\section*{Problem}

A model n-channel transistor has a channel length of 0.25 $\mu$m and a shallow, heavily doped p-type halo next to its drain. Channel electrons enter a high-field zone $D$ at the drain edge, where they can be injected into the gate or create electron--hole pairs. The holes cross the drain--halo junction $H$ towards the substrate and create further pairs there. The electrons of these further pairs return to $D$, where they too can be injected or create pairs.

Let $M_1$ be the mean number of holes made in $D$ by an electron that is not injected, and $M_2$ the mean number of returning electrons released by one such hole. Let $P_1$ and $P_2$ be the injection probabilities of a channel electron and of a returning electron. Show in two ways that, to first order in $P_1$ and $P_2$ and for $M_1M_2<1$,
\begin{equation}
\frac{I_G}{I_S}=P_1+P_2\,\frac{M_1M_2}{1-M_1M_2}.
\label{eq:result}
\end{equation}
Evaluate the currents for the model device, and state what each derivation assumes.

\section*{Conventions and common premises}

$I_S$ and $I_G$ are the magnitudes of the electron currents from the source and into the gate. With the elementary charge $q$, source electrons enter $D$ at the rate $\Phi=I_S/q$. The loop gain is
\begin{equation}
K=M_1M_2,\qquad 0\le K<1.
\end{equation}
The model rests on four premises.
\begin{enumerate}
\item Every electron entering $D$ is a source electron or a returning electron. It is either injected, and then makes no holes, or it makes $M_1$ holes on average and leaves through the drain.
\item The partner electron created in $D$ together with each hole leaves through the drain without injection or ionisation.
\item $M_2$ counts all returning electrons released during a hole's crossing of $H$, including those released by additional holes created on the way. All holes end in the substrate, and none enters the gate.
\item $M_1$, $M_2$, $P_1$ and $P_2$ are constants: they depend neither on the currents nor on the number of earlier passes through the loop.
\end{enumerate}

\section*{Derivation A: the descendants of one source electron}

\textbf{Step 1: mean size of each generation.} Follow one source electron. Let $N_k$ be the number of returning electrons in generation $k$ of its descendants. The source electron escapes injection with probability $1-P_1$, then makes $M_1$ holes on average, each of which releases $M_2$ returning electrons on average. Hence
\begin{equation}
\langle N_1\rangle=K(1-P_1).
\end{equation}
Each returning electron escapes injection with probability $1-P_2$ and then starts the same chain. For a given $N_k$, the mean size of the next generation is therefore $K(1-P_2)N_k$. Averaging over $N_k$ gives
\begin{equation}
\langle N_{k+1}\rangle=K(1-P_2)\langle N_k\rangle,
\qquad
\langle N_k\rangle=K(1-P_1)\,[K(1-P_2)]^{k-1}.
\end{equation}

\textbf{Step 2: sum over generations.} All terms are non-negative, so the mean of the sum equals the sum of the means. The ratio of successive terms obeys $K(1-P_2)\le K<1$, so the geometric series converges:
\begin{equation}
\langle N\rangle=\sum_{k=1}^{\infty}\langle N_k\rangle
=\frac{K(1-P_1)}{1-K(1-P_2)}.
\label{eq:sum}
\end{equation}

\textbf{Step 3: injections per source electron.} The source electron contributes $P_1$ injections on average, and each returning electron contributes $P_2$. The mean total is
\begin{equation}
G=P_1+P_2\langle N\rangle
=P_1+\frac{P_2K(1-P_1)}{1-K(1-P_2)}.
\label{eq:full}
\end{equation}

\textbf{Step 4: from counts to currents.} Let $g(t)\,dt$ be the mean number of these injections that occur between $t$ and $t+dt$ after the source electron enters $D$. Then $\int_0^\infty g(t)\,dt=G$. If the source has supplied electrons at the constant rate $\Phi$ for a time $T$, the mean injection rate is
\begin{equation}
\Phi\int_0^T g(t)\,dt\;\longrightarrow\;\Phi\,G
\qquad (T\to\infty).
\end{equation}
Multiplication by $q$ gives $I_G=I_S\,G$ in the steady state.

\textbf{Step 5: small injection probabilities.} Subtract the right-hand side of (\ref{eq:result}) from (\ref{eq:full}). Over the common denominator, the numerator contains
\begin{equation}
(1-P_1)(1-K)-(1-K+KP_2)=-P_1(1-K)-KP_2,
\end{equation}
so that
\begin{equation}
G-\left(P_1+\frac{P_2K}{1-K}\right)
=-\frac{P_2K\,[P_1(1-K)+KP_2]}{(1-K)(1-K+KP_2)}.
\label{eq:remainder}
\end{equation}
At fixed $K<1$ the right-hand side is of second order in the injection probabilities. The first-order part of $G$ is therefore (\ref{eq:result}).

\section*{Derivation B: rate equations and their steady state}

\textbf{Step 1: populations.} This derivation does not follow ancestry. Let $x$ and $y$ be the mean numbers of channel electrons and returning electrons present in $D$. Let $z$ be the mean number of holes present in $H$ that were made in $D$. Electrons leave $D$ at the rate $1/\tau_e$ each, and these holes leave $H$ at the rate $1/\tau_h$ each. Pairs and injections are booked at the moment of departure. Then
\begin{equation}
\frac{dx}{dt}=\Phi-\frac{x}{\tau_e},
\qquad
\frac{dy}{dt}=M_2\frac{z}{\tau_h}-\frac{y}{\tau_e},
\end{equation}
\begin{equation}
\frac{dz}{dt}=M_1(1-P_1)\frac{x}{\tau_e}
+M_1(1-P_2)\frac{y}{\tau_e}-\frac{z}{\tau_h}.
\end{equation}

\textbf{Step 2: the steady state is reached.} The first equation contains $x$ alone, and $x$ relaxes to $\Phi\tau_e$ at the rate $1/\tau_e$. The deviations of $y$ and $z$ from their stationary values are governed by the matrix
\begin{equation}
J=\left(\begin{array}{cc}
-1/\tau_e & M_2/\tau_h\\
M_1(1-P_2)/\tau_e & -1/\tau_h
\end{array}\right),
\end{equation}
whose trace and determinant are
\begin{equation}
\mathrm{tr}\,J=-\frac{1}{\tau_e}-\frac{1}{\tau_h}<0,
\qquad
\det J=\frac{1-K(1-P_2)}{\tau_e\tau_h}>0.
\end{equation}
A real $2\times2$ matrix with negative trace and positive determinant has two eigenvalues with negative real parts. All deviations therefore decay when $K<1$. For $P_2=0$ and $K>1$ the determinant is negative and one eigenvalue is positive, so the stationary solution is then unstable.

\textbf{Step 3: flux balance.} Let $r=y/\tau_e$ be the stationary flux of returning electrons and $s=z/\tau_h$ the stationary flux of holes made in $D$. Setting the time derivatives to zero, with $x/\tau_e=\Phi$, gives
\begin{equation}
r=M_2s,\qquad s=M_1(1-P_1)\Phi+M_1(1-P_2)r.
\label{eq:balance}
\end{equation}
The residence times have dropped out. The determinant of this linear system for $r$ and $s$ is $1-K(1-P_2)$. It equals $1-K>0$ at $P_2=0$, so $r$ has a regular expansion in $P_1$ and $P_2$ about zero.

\textbf{Step 4: first order in the injection probabilities.} The gate takes the flux
\begin{equation}
\frac{I_G}{q}=P_1\Phi+P_2r.
\label{eq:gate}
\end{equation}
Since $r$ carries the factor $P_2$, its value $r_0$ at $P_1=P_2=0$ suffices to first order. With both probabilities set to zero, (\ref{eq:balance}) becomes
\begin{equation}
r_0=K(\Phi+r_0)
\quad\Longrightarrow\quad
r_0=\frac{K}{1-K}\,\Phi.
\end{equation}
Substituting $r_0$ into (\ref{eq:gate}) and dividing by $\Phi=I_S/q$ gives (\ref{eq:result}).

\section*{Evaluation for the model device}

The source current is 1 mA. The assumed parameters are $M_1=$ 0.1, $M_2=$ 0.05, $P_1=$ 10⁻¹⁰ and $P_2=$ 10⁻⁷. The currents below are therefore those of the model.

The loop gain is $K=$ 0.00500, and one source electron leads on average to 0.00503 returning electrons. The two parts of the gate current are
\begin{itemize}
\item direct injection of channel electrons, $P_1I_S$: 1.00 × 10⁻¹³ A;
\item injection of returning electrons, $P_2I_SK/(1-K)$: 5.03 × 10⁻¹³ A.
\end{itemize}
Their sum is $I_G=$ 6.03 × 10⁻¹³ A, or $I_G/I_S=$ 6.03 × 10⁻¹⁰. The returning electrons supply the larger part, although they are fewer than the channel electrons, because $P_2K/(1-K)>P_1$ for these parameters.

\textbf{Weight of the later generations.} To lowest order in the injection probabilities, the first generation contributes $P_2K$ to $I_G/I_S$. The fraction of the returning-electron part that comes from all later generations is
\begin{equation}
1-\frac{K}{K/(1-K)}=K,
\end{equation}
which is 0.500 \% here.

The curve for all generations stays close to the direct part $P_1$ at the smallest loop gains and pulls away from the first-generation curve as $K$ becomes large. Plotted is $I_G/I_S$ from (\ref{eq:result}) against $K$, with $P_1=$ 10⁻¹⁰ and $P_2=$ 10⁻⁷ held fixed, together with the sums that stop at direct injection and at the first generation. At the loop gain of the model device, marked by the vertical line, the first generation already accounts for nearly all of the returning-electron part.

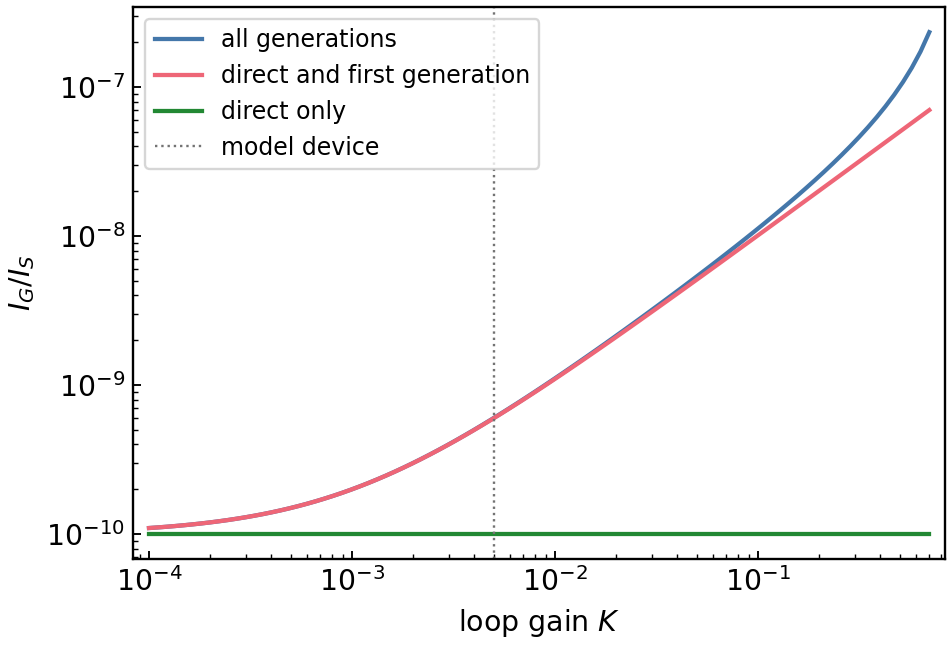

\textbf{Sensitivity.} At fixed $M_2$ and $P_2$, the returning-electron part responds to a small relative change of $M_1$ according to
\begin{equation}
\frac{d\ln[K/(1-K)]}{d\ln M_1}=\frac{1}{1-K}.
\end{equation}
The feedback thus multiplies the relative response by $1/(1-K)$, which is 1.005 here.

\textbf{Size of the neglected terms.} Dividing (\ref{eq:remainder}) by $P_2K/(1-K)$ shows that (\ref{eq:result}) overestimates the returning-electron part by the fraction
\begin{equation}
\delta=\frac{P_1(1-K)+KP_2}{1-K+KP_2}
\le P_1+\frac{KP_2}{1-K}
\end{equation}
of its first-order value. The injection probabilities are therefore small in the required sense when $P_1\ll1$ and $KP_2\ll1-K$. For the model device $\delta=$ 6.03 × 10⁻¹⁰.

\section*{What each derivation assumes}

Both derivations use the four common premises, a constant source current, $K<1$ and first order in the injection probabilities. They differ in the rest.

\textbf{Derivation A} assumes that the descendants of different source electrons can be added without mutual influence. It needs the mean number of offspring for a given generation size, but neither the distribution of that number nor statistical independence between siblings. The transit times may have any distribution that gives the integrable function $g(t)$. The condition $K<1$ enters as the convergence of the series at vanishing injection.

\textbf{Derivation B} assumes mean populations whose departure rates are proportional to the populations, with constant $\tau_e$ and $\tau_h$, and it books pairs and injections at departure. These assumptions serve the proof that the steady state is reached. The stationary fluxes themselves follow from the balance (\ref{eq:balance}), which contains no residence time. The condition $K<1$ enters as the stability of the steady state at vanishing injection.